\section*{Optimum conversion of the photoacid generator at the feature edge}

The edge of a resist feature lies where the number of photogenerated acid molecules crosses a threshold. A fluctuation of that number shifts the edge, and the shift is smaller where the acid gradient is steeper. Fluctuation and gradient both depend on the fraction of the photoacid generator that has been converted. We find the fraction that makes the shift least, first for units with two or three states and then for any distribution of generators. At each prompt marked \textbf{Predict}, settle on an answer before reading on.

\subsection*{1. Premises and the quantity to be minimised}

The results hold under five premises.
\begin{enumerate}
\item The resist is described by averaging volumes, called cells, of volume $V$. All generators in a cell at position $x$, measured across the edge, receive the same dose $E(x)$. The distribution of the generator number per cell is independent of $x$ and has mean $N$.
\item A generator is one formula unit of an onium salt and gives one acid molecule when converted. Activating events reach it as a Poisson process with mean number $u=CE$, where $C$ is a constant, and the first event converts it. Different generators receive their events independently, and $u$ does not depend on how many generators the cell holds.
\item No acid is lost or exchanged between cells. The edge lies where the acid count $A$ of a cell equals a sharp threshold.
\item The image log slope $s=d\ln E/dx$ at the nominal edge $x=0$ is positive and stays the same when the dose is scaled. For each dose the threshold is set to the mean count at $x=0$, so the nominal edge stays in place.
\item The edge displacement is taken to first order: the mean acid profile is replaced by its tangent at $x=0$, and the fluctuation $\delta A$ is held constant over the displacement.
\end{enumerate}

A generator survives if no event reaches it, which has probability $e^{-u}$. The conversion probability is therefore
\begin{equation}
h=1-e^{-u}.
\label{eq:h}
\end{equation}
The random arrival of the events is contained in this probability, so no separate shot-noise term is added. From here on $u$ and $h$ denote the values at the nominal edge. The mean acid count is $\langle A\rangle=Nh$, and with $du/dx=su$ its gradient is
\begin{equation}
\frac{d\langle A\rangle}{dx}=N\,s\,u\,e^{-u}.
\label{eq:grad}
\end{equation}

\paragraph{Predict.} Does raising the dose keep making the acid gradient steeper?

\paragraph{Answer.} It does not. The derivative of $ue^{-u}$ is $(1-u)e^{-u}$, so the gradient peaks at $u=1$, where $h=0.632$. Beyond that point the depletion of unconverted generator outweighs the growth of the dose gradient.

By premise 5 the displaced edge satisfies $\delta A+(d\langle A\rangle/dx)\,\delta x=0$. The standard deviation $\sigma_x$ of the edge position, our measure of roughness, is thus the acid noise divided by the acid gradient:
\begin{equation}
\sigma_x^2=\frac{\operatorname{Var}A}{(d\langle A\rangle/dx)^2}=\frac{g(u)}{Ns^2},
\qquad
g(u)=\frac{\operatorname{Var}A}{N\,u^2e^{-2u}}.
\label{eq:sigma}
\end{equation}
At given $N$ and $s$ the task is to minimise the dimensionless function $g$.

Now build the cell from $M$ independent, identically distributed units, each with $n$ generators and $a$ acid molecules. Means and variances of independent units add, so $N=M\langle n\rangle$ and $\operatorname{Var}A=M\operatorname{Var}a$. The factor $M$ cancels in $g$:
\begin{equation}
g(u)=\frac{\operatorname{Var}a}{\langle n\rangle\,u^2e^{-2u}}.
\label{eq:unit}
\end{equation}
One unit therefore fixes the optimum for the whole cell. We describe the disorder of the loading by the Fano factor $F=\operatorname{Var}n/\langle n\rangle$, which is likewise the same for the unit and for the cell. A subscript on $g$, $u$ or $h$ gives the value of $F$: the function $g_F$ has its minimum at $u_F$, with conversion $h_F$.

\subsection*{2. One site with two states}

The smallest unit is a site that certainly holds one generator, so that $\langle n\rangle=1$ and $F=0$. It is unconverted ($a=0$) with probability $1-h$ and converted ($a=1$) with probability $h$. Since $a^2=a$,
\begin{equation}
\operatorname{Var}a=h-h^2=h(1-h).
\label{eq:bern}
\end{equation}
A cell of such sites has a fixed generator number and a binomial acid count.

\paragraph{Predict.} Is the best exposure below, at or above the point $u=1$ of steepest gradient?

\paragraph{Answer.} It is above. The variance \eqref{eq:bern} peaks at $h=1/2$ and is already falling at $u=1$. A small step beyond $u=1$ lowers the noise in first order and changes the gradient in second order, so the ratio improves.

To locate the optimum, insert \eqref{eq:bern} in \eqref{eq:unit} and use $1-h=e^{-u}$:
\begin{equation}
g_0(u)=\frac{e^u-1}{u^2},
\qquad
g_0'(u)=\frac{e^u}{u^3}\left[u-2\left(1-e^{-u}\right)\right].
\label{eq:g0}
\end{equation}
The series $g_0=1/u+1/2+u/6+\dots$ consists of the strictly convex term $1/u$ and of non-negative powers of $u$ with positive coefficients. Hence $g_0$ is strictly convex for $u>0$. It diverges for $u\to0$ and for $u\to\infty$, so it has a single stationary point, a minimum, at
\begin{equation}
u_0=2\left(1-e^{-u_0}\right)=2h_0.
\label{eq:cond0}
\end{equation}

Rearranged, this reads $(u_0-2)\,e^{u_0-2}=-2e^{-2}$. The Lambert function $W$ is defined by $We^W=z$ and has two real branches at $z=-2e^{-2}$. The lower branch gives $W=-2$ and thus $u=0$, which is outside the range $u>0$. The principal branch $W_0$ gives
\begin{equation}
u_0=2+W_0\!\left(-2e^{-2}\right)=1.594,
\qquad
h_0=0.797.
\label{eq:u0}
\end{equation}
With $e^{u_0}-1=h_0/(1-h_0)=u_0/(2-u_0)$, the minimum is
\begin{equation}
g_0(u_0)=\frac{1}{u_0(2-u_0)}=1.544.
\label{eq:min0}
\end{equation}

\subsection*{3. One site with three states}

To let the loading fluctuate, give the site a third state, in which it holds no generator. If it is occupied with probability $p>0$, it is empty with probability $1-p$, unconverted with probability $p(1-h)$ and converted with probability $ph$. The generator number has mean $p$ and variance $p(1-p)$, so $F=1-p$.

\paragraph{Predict.} For $p<1$, does the acid noise still vanish at full conversion? Which way does the optimum move?

\paragraph{Answer.} The acid number is 1 with probability $ph$ and 0 otherwise, so
\begin{equation}
\operatorname{Var}a=ph(1-ph)=p\left[h(1-h)+Fh^2\right].
\label{eq:var3}
\end{equation}
At $h=1$ the variance $p(1-p)$ remains, because the acid then copies the random pattern of the generators. The added term grows with conversion, which favours a lower dose.

The following steps prove this shift. Inserting \eqref{eq:var3} in \eqref{eq:unit} cancels the prefactor $p$, and $h/(1-h)=e^u-1$ gives
\begin{equation}
g_F(u)=g_0(u)+F\,q(u),
\qquad
q(u)=\left(\frac{e^u-1}{u}\right)^2.
\label{eq:gF}
\end{equation}
The function $q$ is the square of a power series with positive coefficients, so it is increasing and convex. For every $F\ge0$ the function $g_F$ is therefore strictly convex, diverges at both ends and has a single minimum. Differentiating the condition $g_0'(u_F)+Fq'(u_F)=0$ with respect to $F$ yields
\begin{equation}
\frac{du_F}{dF}=-\frac{q'(u_F)}{g_F''(u_F)}<0.
\label{eq:mono}
\end{equation}
The optimum exposure falls strictly as the loading disorder grows.

The derivative of \eqref{eq:gF} is
\begin{equation}
g_F'(u)=\frac{e^{2u}}{u^3}\left[u(1-h+2Fh)-2h(1-h+Fh)\right],
\label{eq:dgF}
\end{equation}
and it vanishes at
\begin{equation}
u_F=2h_F\,\frac{1-h_F+Fh_F}{1-h_F+2Fh_F}.
\label{eq:condF}
\end{equation}
The bracket in \eqref{eq:dgF} is linear in $F$, so the condition can be solved for $F$ in closed form:
\begin{equation}
F=\frac{(1-h_F)(2h_F-u_F)}{2h_F\,(u_F-h_F)},
\qquad h_F=1-e^{-u_F}.
\label{eq:inverse}
\end{equation}
Each exposure in $0<u_F\le u_0$ is thus the optimum for one value of $F\ge0$. The three-state site covers the part $0\le F<1$ of this curve.

\paragraph{Predict.} For which occupancy $p$ does the optimum coincide with the steepest gradient?

\paragraph{Answer.} At $u=1$ the gradient is stationary, so the variance $ph(1-ph)$ has to be stationary too. This requires $ph=1/2$, hence $p=1/[2(1-e^{-1})]=0.791$. Equation \eqref{eq:inverse} agrees: at $u_F=1$ it reduces to $F=1-1/(2h_F)=0.209$.

\paragraph{Predict.} Put $F=1/2$ in \eqref{eq:gF} and collect the exponentials. Can the half-filled site be solved without finding a new root?

\paragraph{Answer.} It can. The terms linear in $e^u$ cancel, leaving
\begin{equation}
g_{1/2}(u)=\frac{e^{2u}-1}{2u^2}=2\,g_0(2u).
\label{eq:half}
\end{equation}
The optimum is $u_{1/2}=u_0/2=0.797$, with $h_{1/2}=0.549$. The best exposure is half that of the filled site, and the minimum of $g$ is twice as large.

\subsection*{4. The smallest unit with the Poisson optimum}

We model a freely blended salt by placing its generators independently and uniformly, so that the number in a cell follows a Poisson distribution. Its variance equals its mean, and $F=1$. A cell of three-state sites approaches this distribution in the limit $p\to0$, $M\to\infty$ at fixed $N=Mp$, but at any $p>0$ it has $F<1$.

\paragraph{Predict.} What is the smallest unit that has $F=1$ without a limit being taken?

\paragraph{Answer.} It needs at least two possible generator numbers, or its variance would vanish. The choice $\{0,1\}$ has just been shown to give $F<1$. The choice $\{1,2\}$ has a variance of at most $1/4$ and a mean of at least 1, so it fails too. For the choice $\{0,2\}$, let two generators be present with probability $r$. The mean is $2r$ and the variance is $4r(1-r)$, so $F=2(1-r)$, which equals 1 at $r=1/2$.

This \emph{pair unit} is empty or holds two generators, with equal probability, and has $\langle n\rangle=1$. Its two generators convert independently, so its acid number takes three values, with probabilities
\begin{equation}
P_0=\tfrac12+\tfrac12(1-h)^2,
\qquad
P_1=h(1-h),
\qquad
P_2=\tfrac12h^2.
\label{eq:pair}
\end{equation}
The first two moments are $\langle a\rangle=P_1+2P_2=h$ and $\langle a^2\rangle=P_1+4P_2=h+h^2$. Therefore
\begin{equation}
\operatorname{Var}a=h.
\label{eq:varpair}
\end{equation}

\paragraph{Predict.} On which side of $u=1$ does the optimum lie now?

\paragraph{Answer.} It lies below. The variance \eqref{eq:varpair} rises with dose throughout, so beyond $u=1$ the noise grows while the gradient falls.

Equation \eqref{eq:unit} gives
\begin{equation}
g_1(u)=\frac{e^u(e^u-1)}{u^2}=e^u g_0(u),
\qquad
g_1'(u)=\frac{e^{2u}}{u^3}\left[u(1+h)-2h\right].
\label{eq:g1}
\end{equation}
These are \eqref{eq:gF} and \eqref{eq:dgF} at $F=1$, so the minimum is unique and satisfies
\begin{equation}
u_1=\frac{2h_1}{1+h_1}=\frac{2\left(1-e^{-u_1}\right)}{2-e^{-u_1}}.
\label{eq:cond1}
\end{equation}
The bracket in \eqref{eq:g1} equals $-0.090$ at $u=1/2$ and $0.368$ at $u=1$. The root between these points is
\begin{equation}
u_1=0.644,
\qquad
h_1=0.475.
\label{eq:u1}
\end{equation}
Equation \eqref{eq:cond1} also gives $h_1=u_1/(2-u_1)$ and $1-h_1=2(1-u_1)/(2-u_1)$. Substituting these in $g_1=h/[u^2(1-h)^2]$ yields the minimum
\begin{equation}
g_1(u_1)=\frac{2-u_1}{4u_1(1-u_1)^2}=4.151.
\label{eq:min1}
\end{equation}

\subsection*{5. Comparison with the general statement}

Let the generator number $K$ of a cell have any distribution with mean $N$ and finite variance $FN$. The cell need not be divisible into units.

\paragraph{Predict.} Which features of that distribution can affect the optimum?

\paragraph{Answer.} By premise 2 the acid count at given $K$ is binomial, with mean $Kh$ and variance $Kh(1-h)$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:
\begin{equation}
\operatorname{Var}A=Nh(1-h)+FNh^2.
\label{eq:total}
\end{equation}
The first term is conversion noise and the second is loading noise. Inserting the sum in \eqref{eq:sigma} gives
\begin{equation}
\sigma_x^2=\frac{1}{Ns^2}\,\frac{(e^u-1)+F(e^u-1)^2}{u^2}=\frac{g_F(u)}{Ns^2}.
\label{eq:general}
\end{equation}
This is the function found for the small units. The optimum conversion depends on the distribution through $F$ alone. At given $F$, the quantities $N$ and $s$ set the size of the roughness, and $C$ sets the dose $u_F/C$ at which it is least.

Compared with a fixed generator number at the same $N$ and $s$, a fluctuating loading gives a rougher edge at every exposure and reaches its optimum at a lower one. The figure shows $g_F(u)$ for four values of $F$, with the minimum marked on each curve. From $F=0$ to $F=1$ the minimum rises from 1.544 to 4.151 and moves from $u_0=1.594$ to $u_1=0.644$, passing the point $u=1$ of steepest gradient at $F=0.209$.

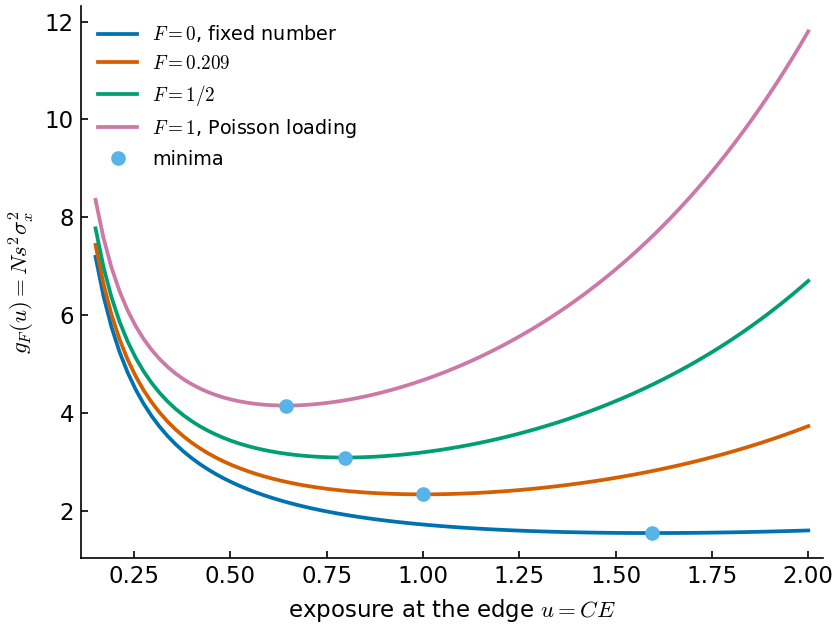

For Poisson loading the whole acid distribution follows by summing over $K$. With $m=K-k$,
\begin{equation}
\begin{aligned}
P(A=k)&=\sum_{K=k}^{\infty}e^{-N}\frac{N^K}{K!}\binom{K}{k}h^k(1-h)^{K-k}\\
&=e^{-N}\frac{(Nh)^k}{k!}\sum_{m=0}^{\infty}\frac{[N(1-h)]^m}{m!}
=e^{-Nh}\frac{(Nh)^k}{k!}.
\end{aligned}
\label{eq:thin}
\end{equation}
The acid count is Poisson distributed with variance $Nh$, in agreement with \eqref{eq:total} at $F=1$ and with $N$ pair units. The two-state site therefore gives the optimum \eqref{eq:u0} of every fixed loading, and the pair unit gives the optimum \eqref{eq:u1} of every Poisson loading. The table lists the units solved above, together with a dilute site for which \eqref{eq:condF} is solved numerically.

\begin{center}
\begin{tabular}{lcccc}
\hline
Unit & $F$ & $u_F$ & $h_F$ & $g_F(u_F)$\\
\hline
Two-state site & 0 & 1.594 & 0.797 & 1.544\\
Three-state site, $p=0.791$ & 0.209 & 1 & 0.632 & 2.335\\
Three-state site, $p=1/2$ & $1/2$ & 0.797 & 0.549 & 3.088\\
Three-state site, $p=1/10$ & $9/10$ & 0.666 & 0.486 & 3.951\\
Pair unit & 1 & 0.644 & 0.475 & 4.151\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} Does the pair unit also reproduce the probability that a Poisson-loaded volume contains no acid at all?

\paragraph{Answer.} It does not. Equation \eqref{eq:pair} gives $P_0=1-h+h^2/2$, whereas \eqref{eq:thin} at the same mean loading $N=1$ gives $e^{-h}$. The two expressions agree through order $h^2$ and differ in the next order. At $h_1$ they equal 0.638 and 0.622. Two loadings can thus share the same $\sigma_x$ at every dose and still have different probabilities of failing to produce any acid.

\subsection*{6. Numbers for a model resist}

Take a model resist with the assumed parameters $\rho=0.2$~nm$^{-3}$ for the generator density, $V=1000$~nm$^3$, $C=0.05$~cm$^2$/mJ and $s=0.1$~nm$^{-1}$. The mean loading is $N=\rho V=200$, and the results below belong to this model.

\paragraph{Predict.} The salt is freely blended, but the dose is chosen as though the generator number were fixed. Does the extra dose buy a smoother edge than the Poisson optimum gives?

\paragraph{Answer.} It gives a rougher edge. The table evaluates \eqref{eq:grad}, \eqref{eq:total} and \eqref{eq:sigma} at both exposures, with $\sigma_A=\sqrt{\operatorname{Var}A}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity at the edge & $u=u_1$ & $u=u_0$\\
\hline
Dose $E$ (mJ/cm$^2$) & 12.9 & 31.9\\
Mean acid count & 94.9 & 159\\
Acid gradient (nm$^{-1}$) & 6.76 & 6.48\\
$\sigma_A$, fixed number & 7.06 & 5.69\\
$\sigma_A$, Poisson loading & 9.74 & 12.6\\
$\sigma_x$, fixed number (nm) & 1.04 & 0.879\\
$\sigma_x$, Poisson loading (nm) & 1.44 & 1.95\\
\hline
\end{tabular}
\end{center}

The two exposures lie on opposite sides of the gradient peak, and their gradients differ by less than 5 per cent. Going from $u_1$ to $u_0$ lowers the acid noise for a fixed number and raises it for Poisson loading. The blended resist then receives 2.48 times the dose and has 1.35 times the roughness.

With each loading at its own optimum, the blended resist is rougher by the factor $\sqrt{g_1(u_1)/g_0(u_0)}=1.64$. Since $\sigma_x^2\propto1/N$, it needs 2.69 times as many generators per cell to match the fixed-number minimum. By \eqref{eq:total}, loading noise makes up the fraction $h$ of its acid variance, which is 47.5 per cent at the optimum.

\subsection*{7. The cost in dose}

\paragraph{Predict.} The product $VE\sigma_x^2$ combines the averaging volume, the dose and the roughness. At given $\rho$, $C$ and $s$, is it also least at $u_F$?

\paragraph{Answer.} It is not. With $E=u/C$ and $N=\rho V$, equation \eqref{eq:general} becomes
\begin{equation}
VE\sigma_x^2=\frac{u\,g_F(u)}{C\rho s^2},
\qquad
u\,g_F(u)=1+\left(\tfrac12+F\right)u+\dots
\label{eq:product}
\end{equation}
All coefficients of this series are positive, so the product rises with dose from its lower bound $1/(C\rho s^2)$, which it approaches as $u\to0$. At the roughness optimum it exceeds that bound by the factor 2.46 for a fixed number and by the factor 2.67 for Poisson loading.

The optimum $u_F$ marks the end of the trade between dose and roughness. Below it, more dose gives a smoother edge; above it, dose and roughness rise together. For the freely blended salt of this model the trade ends when the fraction $h_1=0.475$ of the generators at the edge has been converted, compared with $h_0=0.797$ for a fixed number per cell.